\section{Critical thickness of a uniformly polarised film: a wrong derivation and its repair}
\label{app:dc}

Incomplete screening by the electrodes leaves a depolarising field in a polarised film, and the single-domain polar state can cease to exist below a critical thickness. The derivation of that thickness in Sec.~\ref{app:wrong} is \emph{wrong}: it inserts the bulk spontaneous polarisation in the depolarising field and then holds the field fixed. The equations that carry this error are tagged W1 to W5. The electrostatics of Sec.~\ref{app:model} is correct and is shared by the wrong derivation and the mended one.

\subsection{Model and electrostatics}
\label{app:model}

An insulating film occupies $0<z<d$ between two identical, semi-infinite electrodes. SI units are used, the permittivities $\varepsilon_b$ and $\varepsilon_e$ are relative, and $P$, $E$ and $D$ denote $z$ components in the film. The order parameter $P$ is taken to be uniform and normal to the film. All other dielectric response of the film is assigned to a linear background, so that
\begin{equation}
D=\varepsilon_0\varepsilon_b E+P .
\label{eq:D}
\end{equation}
The free-energy density in zero field is
\begin{equation}
f(P)=-\frac{a}{2}P^2+\frac{b}{4}P^4 ,\qquad a>0,\quad b>0 .
\label{eq:f}
\end{equation}
The coefficients are those of the material clamped to its substrate at the working temperature. They are taken to be independent of $d$, and no surface or gradient energy is included. Equilibrium in a field $E$ requires
\begin{equation}
E=f'(P)=-aP+bP^3 .
\label{eq:state}
\end{equation}
At $E=0$ the minima lie at $\pm P_0$, where $P_0=\sqrt{a/b}$ is what is meant here by the bulk spontaneous polarisation.

The electrodes obey linear Thomas--Fermi screening with screening length $L$ and permittivity $\varepsilon_e$. Their free-charge density is $-\varepsilon_0\varepsilon_e\,\delta\phi/L^2$, where $\delta\phi$ is the potential measured from its value deep inside the same electrode. Poisson's equation becomes $\delta\phi''=\delta\phi/L^2$, whose bounded solution decays exponentially with the distance $s$ from the interface. With no sheet charge at the interfaces the displacement is continuous, and the $z$ component of the field in either electrode is
\begin{equation}
E_e(s)=\frac{D}{\varepsilon_0\varepsilon_e}\,e^{-s/L} .
\label{eq:Ee}
\end{equation}
The contact potentials of the two identical interfaces cancel. The voltage of the lower electrode relative to the upper one is therefore the integral of the field across the stack,
\begin{equation}
V=Ed+2\int_0^\infty E_e\,ds=Ed+\frac{\ell D}{\varepsilon_0},
\qquad \ell=\frac{2L}{\varepsilon_e} .
\label{eq:V}
\end{equation}
Eliminating $D$ with Eq.~\eqref{eq:D} gives
\begin{equation}
V=\frac{\ell}{\varepsilon_0}\left(P+\frac{E}{k}\right),
\qquad
k=\frac{\ell}{\varepsilon_0\,(d+\ell\varepsilon_b)} .
\label{eq:k}
\end{equation}
The electrodes are shorted, $V=0$, so that
\begin{equation}
E=-kP,\qquad D=\frac{d}{d+\ell\varepsilon_b}\,P .
\label{eq:dep}
\end{equation}
The depolarising coefficient $k$ falls monotonically from $1/(\varepsilon_0\varepsilon_b)$ at $d\to0$ to zero at $d\to\infty$. We use the reduced variables $p=P/P_0$ and $\kappa=k/a$; a thinner film has a larger $\kappa$.

\subsection{The wrong attempt}
\label{app:wrong}

The wrong argument runs as follows. The material has the spontaneous polarisation $P_0$, so by Eq.~\eqref{eq:dep} a film polarised along $+z$ sits in the field
\begin{equation}
E_{\mathrm W}=-kP_0 .
\tag{W1}\label{eq:W1}
\end{equation}
This field is treated like an applied one. It tilts the double well,
\begin{equation}
g_{\mathrm W}(P)=f(P)-E_{\mathrm W}P=-\frac{a}{2}P^2+\frac{b}{4}P^4+kP_0P ,
\tag{W2}\label{eq:W2}
\end{equation}
and the stationary points obey
\begin{equation}
p^3-p+\kappa=0 .
\tag{W3}\label{eq:W3}
\end{equation}

A minimum at positive $P$ survives as long as a fixed opposing field stays below the intrinsic coercive field $E_c$. On $P>0$ the right-hand side of Eq.~\eqref{eq:state} is lowest where $f''=0$, that is at $P=P_0/\sqrt3$, and its value there is $-E_c$ with
\begin{equation}
E_c=\frac{2}{3\sqrt3}\,aP_0 .
\label{eq:Ec}
\end{equation}
The condition $kP_0<E_c$ reads $\kappa<\kappa_{\mathrm W}=2/(3\sqrt3)$. In this range the substitution $p=(2/\sqrt3)\cos\theta$ turns Eq.~\eqref{eq:W3} into $\kappa_{\mathrm W}\cos3\theta=-\kappa$, and the minimum that starts from $p=1$ at $\kappa=0$ lies at
\begin{equation}
p_{\mathrm W}=\frac{2}{\sqrt3}\cos\left[\frac13\arccos\left(-\frac{\kappa}{\kappa_{\mathrm W}}\right)\right] .
\tag{W4}\label{eq:W4}
\end{equation}
It falls to $1/\sqrt3$ at $\kappa=\kappa_{\mathrm W}$ and then disappears. Solving $\kappa=\kappa_{\mathrm W}$ for $d$ with Eq.~\eqref{eq:k}, the attempt concludes that the polar state is lost abruptly at
\begin{equation}
d_{\mathrm W}=\frac{2L}{\varepsilon_e}\left[\frac{3\sqrt3}{2\varepsilon_0a}-\varepsilon_b\right]
\qquad\text{(wrong)} .
\tag{W5}\label{eq:W5}
\end{equation}

\subsection{The symptom}
\label{app:symptom}

The error shows when one asks what state the film takes below $d_{\mathrm W}$. At $\kappa=\kappa_{\mathrm W}$ the cubic factorises,
\begin{equation}
p^3-p+\kappa_{\mathrm W}=\left(p-\frac{1}{\sqrt3}\right)^2\left(p+\frac{2}{\sqrt3}\right) .
\label{eq:factor}
\end{equation}
For larger $\kappa$ the double root becomes a complex pair and the negative root remains. It obeys $dp/d\kappa=-1/(3p^2-1)<0$, so it moves further below $-2/\sqrt3$ as the film is thinned. A calculation meant to describe the loss of polarisation thus ends with a reversed polarisation that exceeds the bulk value in magnitude and grows with decreasing thickness. The field $E_{\mathrm W}$ is parallel to this polarisation, whereas Eq.~\eqref{eq:dep} requires the two to be antiparallel. The unpolarised state $p=0$ does not solve Eq.~\eqref{eq:W3} at any finite thickness.

Two further checks fail on both sides of $d_{\mathrm W}$. First, the reflection $z\to d-z$ reverses $P$ and maps the shorted capacitor onto itself, so its free energy must be even in $P$. Equation~\eqref{eq:W2} gives instead
\begin{equation}
g_{\mathrm W}(P)-g_{\mathrm W}(-P)=2kP_0P .
\label{eq:odd}
\end{equation}
Second, inserting $E_{\mathrm W}$ in Eq.~\eqref{eq:k} gives the voltage
\begin{equation}
V_{\mathrm W}=\frac{\ell}{\varepsilon_0}\,(P-P_0) .
\label{eq:VW}
\end{equation}
Since $p=1$ is not a root of Eq.~\eqref{eq:W3} for $\kappa>0$, every solution of the attempt has a nonzero voltage between two electrodes that were assumed to be shorted.

\subsection{The faulty line}

The faulty line is Eq.~\eqref{eq:W1}; the later steps follow from it correctly. Equation~\eqref{eq:dep} relates the field to the polarisation that the film actually has, and this is the unknown of the problem. The value $P_0$ solves Eq.~\eqref{eq:state} at $E=0$ and cannot be carried over to a film in which $E\neq0$.

Replacing $P$ by $P_0$ has two effects. The field no longer weakens when the polarisation falls, so its magnitude is overestimated by the factor $P_0/P$ for $0<P<P_0$. The field also no longer responds to a fluctuation of $P$, so stability is judged from $f''$ alone. The coercive-field criterion, which is the condition $f''=0$, belongs to a film held at fixed field. The shorted capacitor is held at fixed voltage, and the field in its film changes with $P$.

\subsection{The mended derivation}
\label{app:mended}

We keep $P$ as the variable in the electrostatic energy. By Eq.~\eqref{eq:Ee} each electrode holds a free charge of magnitude $|D|$ per unit area across a potential drop $|D|L/(\varepsilon_0\varepsilon_e)$. It is a linear capacitor and stores $D^2L/(2\varepsilon_0\varepsilon_e)$ per unit area. The background dielectric stores $\varepsilon_0\varepsilon_bE^2d/2$, and the short circuit does no work. With Eq.~\eqref{eq:dep} the sum is
\begin{equation}
U=\frac{\varepsilon_0\varepsilon_b d}{2}E^2+\frac{\ell}{2\varepsilon_0}D^2
=\frac{\ell d\,(\ell\varepsilon_b+d)}{2\varepsilon_0(d+\ell\varepsilon_b)^2}\,P^2
=\frac{d}{2}\,kP^2 .
\label{eq:U}
\end{equation}
The free energy per unit volume of film is then
\begin{equation}
g(P)=f(P)+\frac{U}{d}=\frac{k-a}{2}P^2+\frac{b}{4}P^4 .
\label{eq:g}
\end{equation}
It is even in $P$: incomplete screening changes the quadratic coefficient and does not tilt the wells. The stationarity condition is
\begin{equation}
P\,(k-a+bP^2)=0 ,
\qquad\text{or}\qquad p^3-p+\kappa p=0 ,
\label{eq:stat}
\end{equation}
which also follows from inserting $E=-kP$ in Eq.~\eqref{eq:state}. It differs from Eq.~\eqref{eq:W3} by the factor $p$ in the last term.

For $k\ge a$ the function $g$ increases with $|P|$, and $P=0$ is its sole stationary point. For $k<a$ the origin is a maximum, and two minima of equal depth lie at $P^2=(a-k)/b$, with curvature $g''=2(a-k)>0$. A single-domain polar state therefore exists if and only if $k<a$, which by Eq.~\eqref{eq:k} is
\begin{equation}
d>d_c=\frac{2L}{\varepsilon_e}\left[\frac{1}{\varepsilon_0a}-\varepsilon_b\right] .
\label{eq:dc}
\end{equation}
The threshold is positive when $\eta=\varepsilon_0\varepsilon_ba<1$; for $\eta\ge1$ the polar state exists at every thickness. The result holds for the quartic free energy of Eq.~\eqref{eq:f}, an insulating film and identical shorted electrodes with linear screening, and the stability it describes is stability against uniform changes of $P$.

For $\eta<1$, the polarisation and the field above the threshold are
\begin{equation}
|P|=P_0\sqrt{1-\kappa}=P_0\sqrt{\frac{d-d_c}{d+\ell\varepsilon_b}},
\qquad
|E|=aP_0\,\kappa\sqrt{1-\kappa} .
\label{eq:P}
\end{equation}
Both vanish continuously as $d$ approaches $d_c$ from above. The derivative of $\kappa\sqrt{1-\kappa}$ has the sign of $2-3\kappa$, so the field is largest at $\kappa=2/3$, where $|P|=P_0/\sqrt3$ and $|E|=E_c$. The self-consistent field thus reaches the coercive field at one thickness and is smaller on either side of it. For $2/3<\kappa<1$ the film has $f''=a(2-3\kappa)<0$ and would be unstable at fixed field, but the total curvature $g''=f''+k$ is positive. Applying the coercive-field criterion to the self-consistent field would therefore still misplace the threshold.

The term that the attempt lost can now be identified. Subtracting Eq.~\eqref{eq:W2} from Eq.~\eqref{eq:g} gives
\begin{equation}
g-g_{\mathrm W}=\frac{k}{2}(P-P_0)^2-\frac{k}{2}P_0^2 .
\label{eq:tangent}
\end{equation}
Up to a constant, the attempt replaced the parabola $kP^2/2$ by its tangent at $P_0$ and then used the tangent far from that point. Near $P_0$ the two calculations agree to first order in $\kappa$:
\begin{equation}
p=1-\frac{\kappa}{2}-\frac{\kappa^2}{8}+O(\kappa^3),
\qquad
p_{\mathrm W}=1-\frac{\kappa}{2}-\frac{3\kappa^2}{8}+O(\kappa^3) .
\label{eq:series}
\end{equation}
A check of the leading thick-film correction would consequently not reveal the error.

\subsection{Size of the error}

For $\eta<1$, Eqs.~\eqref{eq:W5} and \eqref{eq:dc} give
\begin{equation}
d_{\mathrm W}-d_c=\left(\frac{3\sqrt3}{2}-1\right)\frac{\ell}{\varepsilon_0a},
\qquad
\frac{d_{\mathrm W}}{d_c}=\frac{3\sqrt3}{2}+\left(\frac{3\sqrt3}{2}-1\right)\frac{\eta}{1-\eta} .
\label{eq:error}
\end{equation}
The attempt overestimates the critical thickness by a factor greater than $3\sqrt3/2\approx2.60$. This factor depends on $\eta$ and is independent of $b$, $L$ and $\varepsilon_e$.

Consider a model of a BaTiO$_3$ film on SrTiO$_3$ with SrRuO$_3$ electrodes at $300$~K. The substrate enters through the clamped coefficients, for which we assume $a=7.0 \times 10^{8}$~V\,m/C and $b=7.0 \times 10^{9}$~V\,m$^5$/C$^3$. For the electrodes we assume $L=0.08$~nm and $\varepsilon_e=8$. We identify $\varepsilon_b$ with the compiled mean high-frequency dielectric constant of BaTiO$_3$, $5.75$ (He, 2017), which assigns the whole ionic response to $P$. The numbers below rest on the assumed parameters and are those of the model, not of the real stack.

These inputs give $P_0=0.316$~C/m$^2$, $E_c=0.852$~MV/cm, $\ell=0.020$~nm and $\eta=0.0356$. The two thresholds are
\begin{equation}
d_c=3.11~\mathrm{nm},
\qquad
d_{\mathrm W}=8.27~\mathrm{nm}\quad\text{(wrong)} .
\label{eq:numbers}
\end{equation}
In units of the compiled bulk lattice constant $c=4.034$~\AA{} of tetragonal BaTiO$_3$ (Wikipedia), they are $7.7$ and $20.5$. The attempt is too high by $5.16$~nm, or by a factor of $2.66$.

At $d=d_{\mathrm W}$, where the attempt has the polarisation collapse from $0.183$~C/m$^2$, Eq.~\eqref{eq:P} gives a stable state with $0.248$~C/m$^2$, which is $78$\% of $P_0$. At that point of collapse the spurious voltage of Eq.~\eqref{eq:VW} is $-0.302$~V. Table~\ref{tab:dc} compares the two calculations at five thicknesses.

\begin{table}[ht]
\centering
\caption{Polarisation (C/m$^2$) and field magnitude (MV/cm) in the model capacitor, from Eq.~\eqref{eq:stat} and from the wrong Eqs.~\eqref{eq:W1} and \eqref{eq:W4}. The entry ``none'' means that Eq.~\eqref{eq:W2} has no minimum at positive $P$.}
\label{tab:dc}
\begin{tabular}{cccccc}
\hline
$d$ (nm) & $\kappa$ & $|P|$ & $P_0p_{\mathrm W}$ (wrong) & $|E|$ & $|E_{\mathrm W}|$ (wrong)\\
\hline
$3$ & $1.04$ & $0$ & none & $0$ & $2.29$\\
$4$ & $0.784$ & $0.147$ & none & $0.806$ & $1.74$\\
$6$ & $0.528$ & $0.217$ & none & $0.803$ & $1.17$\\
$10$ & $0.319$ & $0.261$ & $0.241$ & $0.583$ & $0.706$\\
$30$ & $0.107$ & $0.299$ & $0.298$ & $0.224$ & $0.237$\\
\hline
\end{tabular}
\end{table}

The attempt underestimates the polarisation by $0.37$\% at $30$~nm and by $7.6$\% at $10$~nm. Throughout $d_c<d<d_{\mathrm W}$ it finds a single minimum, where the model has two equivalent uniform polar states. At $3$~nm, below $d_c$, it predicts $P=-0.422$~C/m$^2$, whereas the self-consistent film has neither polarisation nor depolarising field.

The polarisation $P$ of the model capacitor is plotted against the thickness $d$ for both calculations, with $a$, $b$, $L$, $\varepsilon_e$ and $\varepsilon_b$ held at the values above. The two self-consistent states $\pm|P|$ of Eq.~\eqref{eq:P} shrink continuously as the film is thinned and merge at $d_c=3.11$~nm. The minimum of the wrong attempt, followed from the positive state of a thick film, disappears already at $d_{\mathrm W}=8.27$~nm, where the polarisation jumps to the negative root of Eq.~\eqref{eq:W3}, which lies below $-P_0$ and grows in magnitude with further thinning.

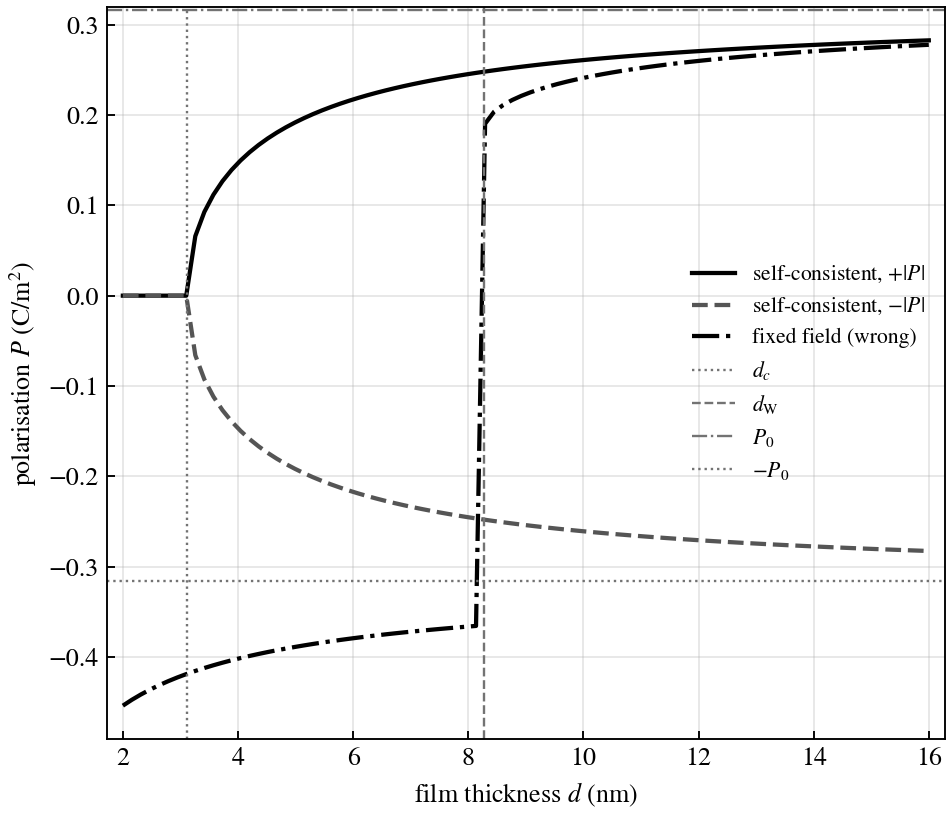

